Dear colleague,

Ethyl groups that help their neighbours to react make the water half-cycle of zinc oxide growth slow itself down: each removal takes an assistant away from those that remain. The six problems below turn this picture into a logarithmic law for the removed fraction, find what becomes of the last ligands, and end with pulse times at 80 °C.

The reaction is
$$\mathrm{Zn{-}C_2H_5 + H_2O \to Zn{-}OH + C_2H_6}.$$
I write $y$ for the fraction of the initial ethyl groups that has been removed, with $y=0$ at $t=0$. The premises are a constant water pressure at the surface, irreversible removal, and a uniform temperature $T$.

## Problem 1: From lost neighbours to a rate

Each ethyl group has $z$ neighbouring ligand sites. A neighbour that still carries its ethyl group lowers the removal barrier by $\varepsilon$. Without assistance the barrier is $E_0$, with $E_0>z\varepsilon$. Replace the number of assisting neighbours by its average, the same for every ligand. Find the removal rate $k$ per remaining ethyl group as a function of $y$.

**Solution.** A neighbouring site still carries its ethyl group with probability $1-y$, so the average number of assistants is $z(1-y)$ and the barrier is
$$E(y)=E_0-z\varepsilon(1-y).$$
It rises linearly as ligands disappear. With an Arrhenius prefactor $A$, which contains the constant water pressure,
$$k(y)=A\,e^{-E(y)/k_BT}=A\,e^{-(E_0-z\varepsilon)/k_BT}\;e^{-z\varepsilon y/k_BT}.$$
The factors that do not depend on $y$ form the initial rate $r$. Hence
$$k(y)=r\,e^{-by},\qquad b=\frac{z\varepsilon}{k_BT}. \tag{1}$$
The number $b$ is the total assistance energy in units of $k_BT$. Between the first ligand and the last, the rate per ligand falls by the factor $e^{b}$.

## Problem 2: The time needed to reach a given fraction

Set up the balance for $y$. Then enclose the time $t(y)$ between two elementary expressions.

**Solution.** The fraction $1-y$ is still present, and each of its members reacts at the rate $k(y)$. Therefore
$$\frac{dy}{dt}=r\,(1-y)\,e^{-by}. \tag{2}$$
Two effects slow the removal: the exponential counts the lost assistance, and the factor $1-y$ counts the lost reactants. Separating the variables gives
$$r\,t(y)=\int_0^y\frac{e^{bs}}{1-s}\,ds. \tag{3}$$
For $0<s<y<1$ the factor $1/(1-s)$ lies between $1$ and $1/(1-y)$. Define
$$t_{\log}(y)=\frac1r\int_0^y e^{bs}\,ds=\frac{e^{by}-1}{br}. \tag{4}$$
Then
$$t_{\log}(y)<t(y)<\frac{t_{\log}(y)}{1-y}. \tag{5}$$
The lower expression contains the loss of assistance alone. The upper one allows for the loss of reactants as if it had been at its final value from the start.

## Problem 3: The logarithmic law

Show that the balance (2) leads to a logarithm when assistance is strong and the removed fraction is small, and state the limit in which this holds.

**Solution.** Let $x=by$ and keep $x$ fixed while $b$ grows. Multiplying (5) by $br$ gives
$$e^x-1<br\,t<\frac{e^x-1}{1-x/b}.$$
Both bounds tend to $e^x-1$ as $b\to\infty$, so $br\,t\to e^x-1$. Solving for $x$ and returning to $y$,
$$y_{\log}(t)=\frac1b\ln(1+br\,t). \tag{6}$$
This is the leading form of the solution for $b\to\infty$ at fixed $br\,t$. In that limit $y=x/b$ is small, while the rate per ligand has changed by the finite factor $e^{-x}$.

You can check (6) by differentiation:
$$\frac{dy_{\log}}{dt}=\frac{r}{1+br\,t}=r\,e^{-by_{\log}}.$$
This is the balance (2) with $1-y$ replaced by 1.

Two readings follow from (6). For $br\,t\ll1$ the logarithm reduces to $y_{\log}\approx rt$, which is removal at the initial rate. Later, every tenfold increase of $1+br\,t$ adds the same amount, $(\ln 10)/b$, to the removed fraction.

## Problem 4: The last ligands

The logarithm (6) reaches 1 at the finite time
$$t_1=\frac{e^b-1}{br}. \tag{7}$$
Find the fraction $u=1-y$ of ethyl groups that the balance (2) leaves at this time, and the law by which the last ligands disappear.

**Solution.** At $t_1$ the logarithm still has the slope $re^{-b}>0$, so it would run on past $y=1$. What it lacks is the factor $1-y$, and near full removal that factor must be kept. Substitute $w=1-s$ in (3):
$$r\,t=e^b\int_{u}^{1}\frac{e^{-bw}}{w}\,dw=e^b\left[E_1(bu)-E_1(b)\right], \tag{8}$$
where
$$E_1(x)=\int_x^\infty \frac{e^{-p}}{p}\,dp .$$
Setting $t=t_1$ gives an equation for the remaining fraction $u_1$:
$$E_1(bu_1)=E_1(b)+\frac{1-e^{-b}}{b}. \tag{9}$$
The initial rate $r$ has dropped out, so $u_1$ depends on $b$ alone. It is positive, because $E_1(bu)$ grows without bound as $u\to0$ while the right side is finite. For the same reason (8) assigns no finite time to $u=0$. Thus $t_1$ is the time at which the logarithm reaches 1, and ethyl groups are still present then.

For the late stage use $E_1(x)=-\gamma-\ln x+O(x)$, where $\gamma$ is Euler's constant. Inserting this in (8) and solving for $u$, I find for $bu\to0$
$$u(t)\simeq\frac{e^{-\gamma-E_1(b)}}{b}\,\exp\!\left(-r\,e^{-b}\,t\right). \tag{10}$$
The last ligands have lost their assistants and decay exponentially with the unassisted rate $re^{-b}$. In this stage each further tenfold reduction of the remainder takes the time $e^b(\ln10)/r$.

## Problem 5: Reading $b$ from your curves

Suppose you plot $y$ against $\ln t$, measure the local slope $S=dy/d\ln t$, and take $1/S$ as an estimate of $b$. Show that (2) makes this estimate too large, and find a plot that gives $b$ itself.

**Solution.** From (2),
$$S=t\,\frac{dy}{dt}=r\,t\,(1-y)\,e^{-by}. \tag{11}$$
The upper bound in (5) gives $r\,t\,(1-y)<(e^{by}-1)/b$. Hence
$$S<\frac{1-e^{-by}}{b}<\frac1b,\qquad\text{so}\qquad \frac1S>b .$$
The loss of reactants flattens the curve, and the semilogarithmic slope counts this flattening as lost assistance.

To separate the two effects, divide (2) by $1-y$ and take the logarithm. With the rates measured in a fixed unit such as $\mathrm{s^{-1}}$,
$$\ln\!\left(\frac{1}{1-y}\frac{dy}{dt}\right)=\ln r-b\,y. \tag{12}$$
Plotted against $y$, the left side is a straight line with slope $-b$ and intercept $\ln r$.

## Problem 6: Ethyl groups on zinc oxide at 80 °C

Take a model ethyl-covered zinc oxide surface at 80 °C with an assumed $b=$ 6, an assumed initial rate $r=$ 10 s⁻¹ and an assumed $z=$ 6 neighbouring sites. Find the assistance energy, the removal times, the remainder at $t_1$, and the error of the slope estimate at half removal.

**Solution.** *Energy.* Equation (1) gives $z\varepsilon=bk_BT=$ 183 meV for the total assistance, or $\varepsilon=$ 30.4 meV per neighbour. The rate per ligand falls by a factor of 403 over the whole removal.

*Times.* The logarithmic times follow from (4) and those of the full balance from (8):

| Removed fraction $y$ | $t_{\log}$ (s) | $t$ from the balance (s) | $t/t_{\log}$ | Upper bound $1/(1-y)$ |
|---|---|---|---|---|
| 0.25 | 0.0580 | 0.0691 | 1.19 | 1.33 |
| 0.5 | 0.318 | 0.512 | 1.61 | 2 |
| 0.75 | 1.48 | 4.02 | 2.71 | 4 |
| 0.9 | 3.67 | 18.3 | 4.99 | 10 |
| 0.99 | 6.32 | 92.6 | 14.7 | 100 |

The ratio in the fourth column grows down the table and stays below its bound. For this $b$, every tenfold increase of $1+br\,t$ adds 0.384 to the logarithmic $y$.

*Remainder.* The logarithm reaches 1 at $t_1=$ 6.71 s. Solving (9) gives $u_1=$ 0.195, so a water pulse of length $t_1$ removes the fraction 0.805 and leaves the rest on the surface. Reaching $y=$ 0.99 takes 92.6 s, more than ten times $t_1$. In the late stage (10), each further tenfold reduction of the remainder costs another 92.9 s.

Setting $t=t_1$ in the full balance, the step that led to (9), is shown here on the curves of the removed fraction against time, from the logarithm (6) and from the balance (8), with $b=$ 6 and $r=$ 10 s⁻¹ held fixed. The curves start out together and then separate: at $t_1$ the logarithm reaches full removal and runs on past it, while the balance still lies below by the remainder $u_1=$ 0.195 and approaches full removal only slowly.

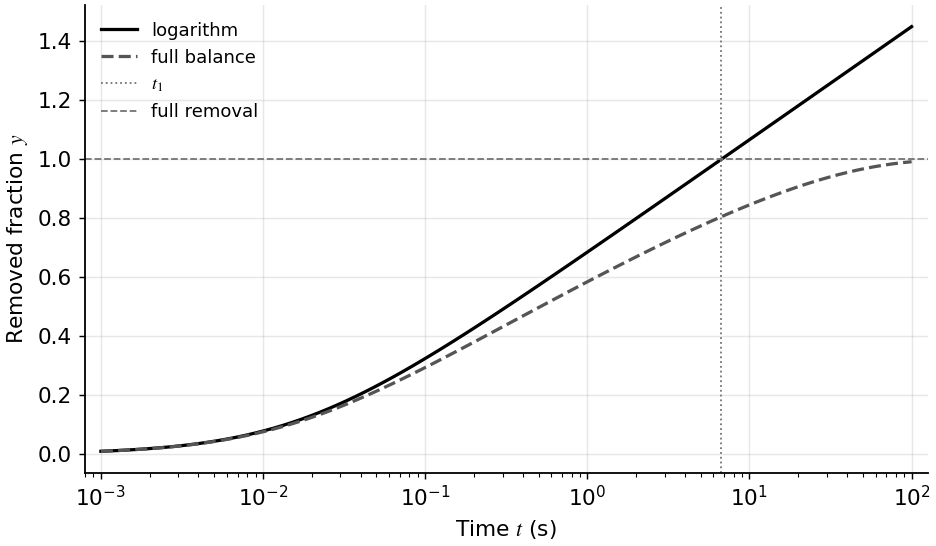

*Slope.* At $y=$ 0.5, equation (11) gives $S=$ 0.127. The semilogarithmic estimate is then $1/S=$ 7.85, against the value 6 that was put in. The straight line (12) returns the input value.

All times here scale as $1/r$. If you measure a different initial rate at the same $b$, multiply each of them by the ratio of the assumed rate to yours; the remainder $u_1$ and the slope $S$ at a given $y$ stay as they are. For your choice of pulse length in this model, the balance (8) sets the time for the ethyl content you are willing to leave behind.